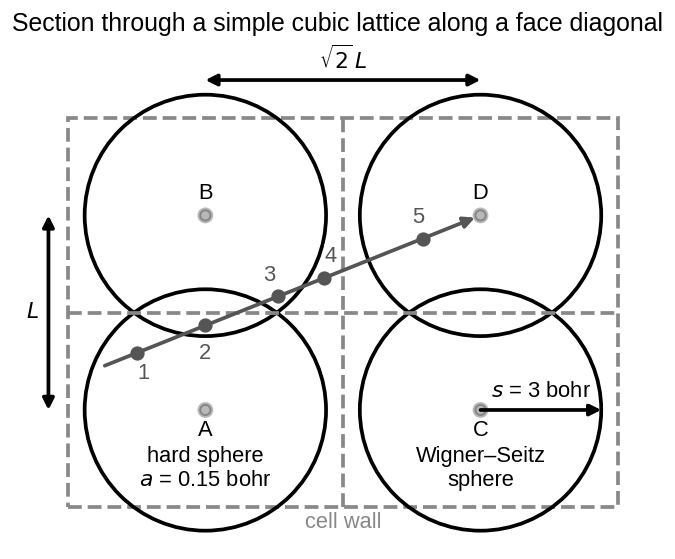

Hi Nomvula,

Use the cubic cell, not the Wigner–Seitz sphere, when you assign the particle's density to sites. The sphere is fine for the band-bottom energy.

To see why, move the particle's position along the grey arrow (a scan of positions, not a trajectory) and count the large circles around each numbered mark. The dashed lines give every mark exactly one home cell, but the circles do not: one mark is claimed by two sites, another by none. Both counts hold in three dimensions, since the nearest centres off this plane are $L/\sqrt2=3.42$ bohr away, beyond the reach of a 3-bohr sphere.

The number you need is the size of that unclaimed region. Each sphere pushes a cap of height $h=s-L/2=0.582$ bohr through each of its cell's six faces. With cell volume $\Omega=L^3=113.1$ bohr³,

$$\frac{6}{\Omega}\,\frac{\pi h^2(3s-h)}{3}\approx0.16 .$$

Sphere and cell have equal volumes, so what leaves through the faces is missing at the edges and corners: 16% of the crystal lies in no sphere, and another 16% is counted twice. A uniform density would still integrate to the right total, which means a normalisation check can miss the error.

The energy hardly notices. For a particle that moves freely between the small hard spheres, the direct numerical solutions at $\mathbf k=0$ are 0.018284 Ry with the spherical cell and 0.018242 Ry with the true cubic one, a difference of 0.2%. To leading order the energy is $4\pi a/\Omega$ (in Ry, with lengths in bohr), which contains the cell's volume but not its shape. Shape enters only in the next term, smaller by a factor of order $a/s=0.05$.

Best,
Tomasz